# Surface-state interaction of two adatoms: dropping the assumption $k_FR\gg1$

## 1. Premises and result

1. Independent electrons fill a two-dimensional isotropic band $E=\hbar^2k^2/2m$. Energies are measured from the band bottom. The spin degeneracy is 2.
2. The temperature is zero and the chemical potential $E_F=\hbar^2k_F^2/2m$ is fixed. $U(R)$ is the grand potential of a pair of adatoms at distance $R$ minus its value at infinite distance. Negative $U$ means binding.
3. The two adatoms are identical, spin-independent s-wave scatterers of zero range. They scatter elastically within the band. The phase shift is $\eta(k)$, taken between $0$ and $\pi$, and $\delta=\eta(k_F)$.
4. The distance is large: $x=k_FR\gg1$.

These premises give the oscillatory interaction

$$U_0=-A\,\frac{\sin\theta}{x^2},\qquad A=\frac{4E_F\sin^2\delta}{\pi^2},\qquad \theta=2x+2\delta. \tag{1}$$

Below, premises 1–3 are kept and premise 4 is dropped.

## 2. The interaction at any distance

**Propagation and scattering.** Put $q=k/k_F$. The retarded Green function of the clean band, per spin, and the $t$ matrix of one adatom are

$$G(R)=-\frac{im}{2\hbar^2}H_0(qx),\qquad t=-\frac{2\hbar^2}{m}f,\qquad f=e^{i\eta}\sin\eta=\frac{1}{\cot\eta-i}.$$

Here $H_0=J_0+iY_0$ is the Hankel function of the first kind.

For a scatterer of zero range, $1/t$ is an energy-independent constant minus $G$ at a short cutoff distance. For small argument, $H_0(z)\to1+(2i/\pi)[\ln(z/2)+\gamma]$, with Euler's constant $\gamma$. The constant and the cutoff can both be absorbed into $\delta$, which leaves

$$\cot\eta(q)=\cot\delta+\frac{2}{\pi}\ln q,\qquad \eta'\equiv\frac{d\eta}{dq}\bigg|_{q=1}=-\frac{2}{\pi}\sin^2\delta. \tag{2}$$

Below the band, $q=i\kappa$, and $f$ has a pole at $\kappa_0=\exp[-(\pi/2)\cot\delta]$. Each isolated adatom therefore binds one orbital, at energy $-\kappa_0^2E_F$.

**Counting states.** A round trip from one adatom to the other and back has the amplitude

$$\lambda=(tG)^2=-f^2H_0^2(qx).$$

Lloyd's formula gives the change in the number of states below $E$, relative to two isolated adatoms. With both spins, and with $\lambda$ taken at $E+i0$,

$$\Delta N(E)=-\frac{2}{\pi}\,\mathrm{Im}\ln(1-\lambda),\qquad U=-\int_{-\infty}^{E_F}\Delta N(E)\,dE. \tag{3}$$

The second relation is the zero-temperature grand potential after an integration by parts. It includes the bound states.

**Turning the path.** In the $q$ plane, the path of (3) comes down just to the right of the imaginary axis and then runs along the real axis to $q=1$. Zeros and poles of $1-\lambda$ belong to eigenvalues of self-adjoint Hamiltonians, so none lies at complex energy in the open first quadrant of $q$. The logarithm is analytic there and decays exponentially as $\mathrm{Im}\,q\to\infty$.

By Cauchy's theorem the path can be moved to the line $q=1+is$, with $s$ running from $\infty$ to $0$. With $dE=2E_F\,q\,dq$,

$$U=-\frac{4E_F}{\pi}\,\mathrm{Re}\int_0^\infty q\,\ln(1-\lambda)\,ds,\qquad q=1+is. \tag{4}$$

Premise 4 has not been used so far.

## 3. Where the assumption enters

The large-argument expansion of the Hankel function gives

$$H_0^2(z)=-\frac{2i}{\pi z}\,e^{2iz}\left[1-\frac{i}{4z}+O(z^{-2})\right].$$

On the path of (4), therefore,

$$q\lambda=\frac{2i}{\pi x}\,e^{2ix}\,e^{-2sx}\,f^2(q)\left[1-\frac{i}{4qx}+O(x^{-2})\right]. \tag{5}$$

The factor $e^{-2sx}$ confines the integral to $s$ of order $1/x$. By Watson's lemma, each further power of $s$ in the integrand costs one power of $1/x$.

Premise 4 is now used three times.

- **(a) Far field.** The bracket in (5) is replaced by 1. The wave arriving at the second adatom is given its asymptotic form.
- **(b) Frozen scatterer.** $f(q)$ is replaced by $f(1)=e^{i\delta}\sin\delta$. The phase shift is held constant over the range $|q-1|\sim1/x$ that contributes.
- **(c) One round trip.** The series $-\ln(1-\lambda)=\lambda+\lambda^2/2+\dots$ is cut after its first term. At the Fermi level, $|\lambda|\simeq2\sin^2\delta/(\pi x)$.

With all three steps the remaining integral is $\int_0^\infty e^{-2sx}ds=1/(2x)$, and

$$U\simeq\frac{4E_F}{\pi}\,\mathrm{Re}\left[\frac{i\sin^2\delta}{\pi x^2}\,e^{i\theta}\right]=\frac{A}{x^2}\,\mathrm{Re}\left[ie^{i\theta}\right]=U_0.$$

This is (1). One power of $1/x$ comes from the spreading of the wave on its round trip, the other from the width of the contributing range of $q$.

Each of the three steps discards a term of relative order $1/x$. A consistent first correction must restore all three.

## 4. The first correction

At first order the three terms add, since their products are of relative order $x^{-2}$. Steps (a) and (b) change the one-trip result to

$$\frac{A}{x^2}\,\mathrm{Re}\left[ie^{i\theta}(1+w_a+w_b)\right],$$

with $w_a$ and $w_b$ of order $1/x$.

**(a) Near-field term.** In the bracket of (5), $q$ may be set to 1 at this order. Then $w_a=-i/(4x)$, and

$$U_a=\frac{A}{x^3}\,\frac{\cos\theta}{4}.$$

**(b) Energy dependence of the phase shift.** From $f=e^{i\eta}\sin\eta$ follows $d\ln f/d\eta=\cot\eta+i=e^{i\eta}/\sin\eta$. With $q-1=is$,

$$f^2(q)=f^2(1)\left[1+2is\,\eta'\,\frac{e^{i\delta}}{\sin\delta}+O(s^2)\right].$$

The mean of $s$ under the weight $e^{-2sx}$ is $1/(2x)$. Hence $w_b=i\eta'e^{i\delta}/(x\sin\delta)$. Inserting $\eta'$ from (2),

$$U_b=-\frac{A}{x^3}\,\eta'\,\frac{\cos(\theta+\delta)}{\sin\delta}=\frac{A}{x^3}\,\frac{2}{\pi}\sin\delta\,\cos(\theta+\delta).$$

**(c) Second round trip.** To leading order, (5) gives

$$\frac{q\lambda^2}{2}=-\frac{2\sin^4\delta}{\pi^2x^2}\,e^{2i\theta}\,e^{-4sx}.$$

The integral over $s$ supplies $1/(4x)$. With the prefactor $4E_F/\pi$,

$$U_c=-\frac{2E_F\sin^4\delta}{\pi^3x^3}\cos2\theta=-\frac{A}{x^3}\,\frac{\sin^2\delta}{2\pi}\cos2\theta.$$

**Sum.**

$$U=U_0+\frac{A}{x^3}B(\theta)+O(x^{-4}), \tag{6}$$

$$B(\theta)=\frac14\cos\theta+\frac{2}{\pi}\sin\delta\,\cos(\theta+\delta)-\frac{\sin^2\delta}{2\pi}\cos2\theta. \tag{7}$$

Terms (a) and (b) oscillate with wave number $2k_F$, like $U_0$, so they change its amplitude and phase. Term (c) oscillates with $4k_F$ and changes the shape of the oscillation. The correction brings in no parameter beyond those of (1).

## 5. Effect on the wells

Label the wells by the points at which $\sin\theta=1$:

$$x_n=\left(n+\tfrac14\right)\pi-\delta,\qquad R_n=x_n/k_F,\qquad n=1,2,\dots$$

**Energy at fixed distance.** At $x_n$, term (a) vanishes, $\cos(\theta+\delta)=-\sin\delta$ and $\cos2\theta=-1$. Define the relative correction $r_n=U(x_n)/U_0(x_n)-1$. To first order,

$$r_n\simeq\underbrace{\frac{2\sin^2\delta}{\pi x_n}}_{(b)}\;\underbrace{-\;\frac{\sin^2\delta}{2\pi x_n}}_{(c)}=\frac{3\sin^2\delta}{2\pi x_n}. \tag{8}$$

The energy dependence of the phase shift strengthens the binding. The second round trip takes back one quarter of that gain. Restoring multiple scattering while keeping the scatterer frozen would thus give the wrong sign for $r_n$ at this order.

**Position of the minimum.** Differentiate (6), with $B'=dB/d\theta$:

$$\frac{dU}{dx}=\frac{2A}{x^2}\left[-\cos\theta+\frac{\sin\theta+B'(\theta)}{x}+O(x^{-2})\right].$$

Put $x=x_n+y$ with $y$ small, so that $\cos\theta\simeq-2y$. The derivative vanishes at

$$y=-\frac{1+B'(\pi/2)}{2x_n},\qquad B'(\pi/2)=-\frac14-\frac{\sin2\delta}{\pi}.$$

The part $-1/(2x_n)$ comes from the envelope $1/x^2$. It is already contained in $U_0$, whose minima obey $\tan\theta=x$. The displacement caused by the correction is the rest:

$$\Delta x_n=k_F\,\Delta R_n\simeq\frac{1}{2x_n}\left(\frac14+\frac{\sin2\delta}{\pi}\right). \tag{9}$$

For $0<\delta\le\pi/2$ the wells move outward. The second round trip does not contribute to (9).

## 6. The interaction without expansion

To measure what (6) leaves out, evaluate (3) on the real energy axis. The argument of the logarithm factorises into an even and an odd channel, $1-\lambda=(1-tG)(1+tG)$, with

$$1\mp tG=f\left[(\cot\eta\pm Y_0)-i(1\pm J_0)\right].$$

The Bessel functions have the argument $qx$.

Inside the band, each channel has a phase shift between $0$ and $\pi$, given by

$$\cot\eta_\pm=\frac{\cot\eta\pm Y_0(qx)}{1\pm J_0(qx)}.$$

Below the band, $iH_0(i\kappa x)=(2/\pi)K_0(\kappa x)$, where $K_0$ is the modified Bessel function. The two factors vanish at the bound levels $-\kappa_\pm^2E_F$ of the pair, where

$$\ln(\kappa_\pm/\kappa_0)=\pm K_0(\kappa_\pm x).$$

The even level exists at every distance. The odd level exists for $\kappa_0x>2e^{-\gamma}$, as the small-argument form $K_0(z)\to-\ln(z/2)-\gamma$ shows.

Under that condition the pair binds as many orbitals as two isolated adatoms, and all three phase shifts tend to $\pi$ at the band bottom. Inside the band, $\Delta N=(2/\pi)(\eta_++\eta_--2\eta)$. Adding the shifts of the doubly occupied bound levels gives

$$\frac{U}{E_F}=2\left(2\kappa_0^2-\kappa_+^2-\kappa_-^2\right)-\frac{4}{\pi}\int_0^1q\,(\eta_++\eta_--2\eta)\,dq. \tag{10}$$

Equations (4) and (10) are two forms of the same quantity.

## 7. Size of the correction

**Model.** Take two adatoms on the (111) face of a contact or wiring metal, as a model for a setting such as Ce on Ag(111). The assumed parameters are $E_F$ = 60 meV, $m/m_e$ = 0.4 and $\delta$ = 1.2 rad. All numbers below belong to this model and are not properties of a real surface.

These values give $k_F$ = 0.794 nm$^{-1}$, $A$ = 21.1 meV and $\kappa_0$ = 0.543. The odd level exists for $x$ above 2.07, which covers all the points used below. The first well has $x_1$ = 2.73, so the expansion parameter there is $1/x_1$ = 0.37.

**Energy at the distances $R_n$.**

| $n$ | $R_n$ (nm) | $U_0$ (meV) | term (b) (%) | term (c) (%) | $r_n$ from (8) (%) | $r_n$ from (10) (%) |
|---|---|---|---|---|---|---|
| 1 | 3.44 | −2.84 | 20.3 | -5.1 | 15.2 | 8.6 |
| 2 | 7.39 | −0.613 | 9.4 | -2.4 | 7.1 | 6.3 |
| 3 | 11.4 | −0.260 | 6.1 | -1.5 | 4.6 | 4.3 |

At $R_1$ the first correction amounts to −0.43 meV, and the full difference $U-U_0$ to −0.25 meV.

The first order has the right sign in all three wells and overestimates the gain in each. The ratio of the full correction to the first-order one is 0.57, 0.88 and 0.94 for $n=1,2,3$. It rises over these three wells, and by (6) it tends to 1 as $n\to\infty$. In the first well the higher orders cancel more than a quarter of the first correction.

**Positions of the minima.** The last column comes from locating each minimum of (10) numerically, with a parabola through three points spaced by 0.02 in $x$.

| $n$ | minimum of $U_0$ (nm) | $\Delta R_n$ from (9) (nm) | $\Delta R_n$ from (10) (nm) |
|---|---|---|---|
| 1 | 3.20 | 0.11 | 0.14 |
| 2 | 7.29 | 0.050 | 0.052 |
| 3 | 11.3 | 0.033 | 0.033 |

All three wells move outward, in agreement with (9).

**Depth of the first well.** Comparing the two curves at their own minima, instead of at one distance, adds terms of relative order $x_n^{-2}$. One of them is the loss of envelope height on moving outward, $-2\Delta x_n/x_n$, which by (9) is −6.3 % for $n=1$. The minimum of $U_0$ is −3.05 meV and that of (10) is −3.12 meV. Their relative difference is smaller than $r_1$.

The figure compares the asymptotic form $U_0$ and the first-order result (6) with values of the full result (10) at the three distances $R_n$ and at its first minimum, for $E_F$ = 60 meV, $m/m_e$ = 0.4 and $\delta$ = 1.2 rad. The first correction moves the first well outward and deepens it, but overshoots the depth given by (10). In the second and third wells the two curves lie close together, and (6) nearly coincides with the full values.

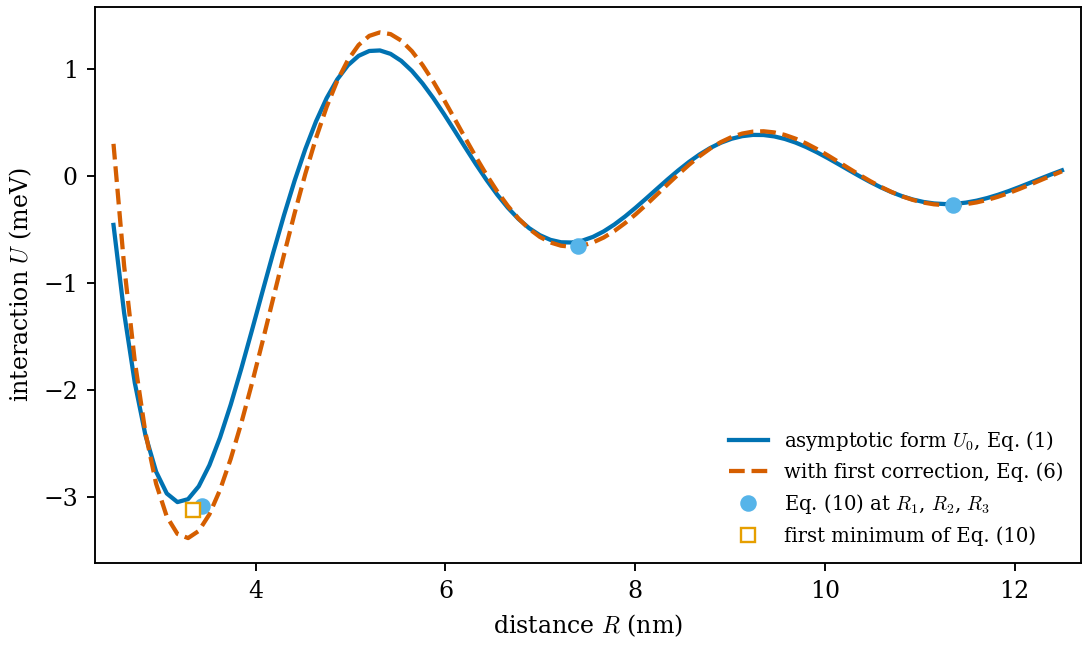

**Scaling.** By (2) and (4), $U/E_F$ is a function of $x$ and $\delta$. The relative corrections are therefore the same for any $E_F$ and $m$ at the assumed phase shift: energies scale with $E_F$ and lengths with $1/k_F$. For this phase shift, dropping $k_FR\gg1$ strengthens the binding at $R_1$ by 8.6 %, moves the first minimum outward by 4.3 % of its distance, and changes its depth by 2.5 %.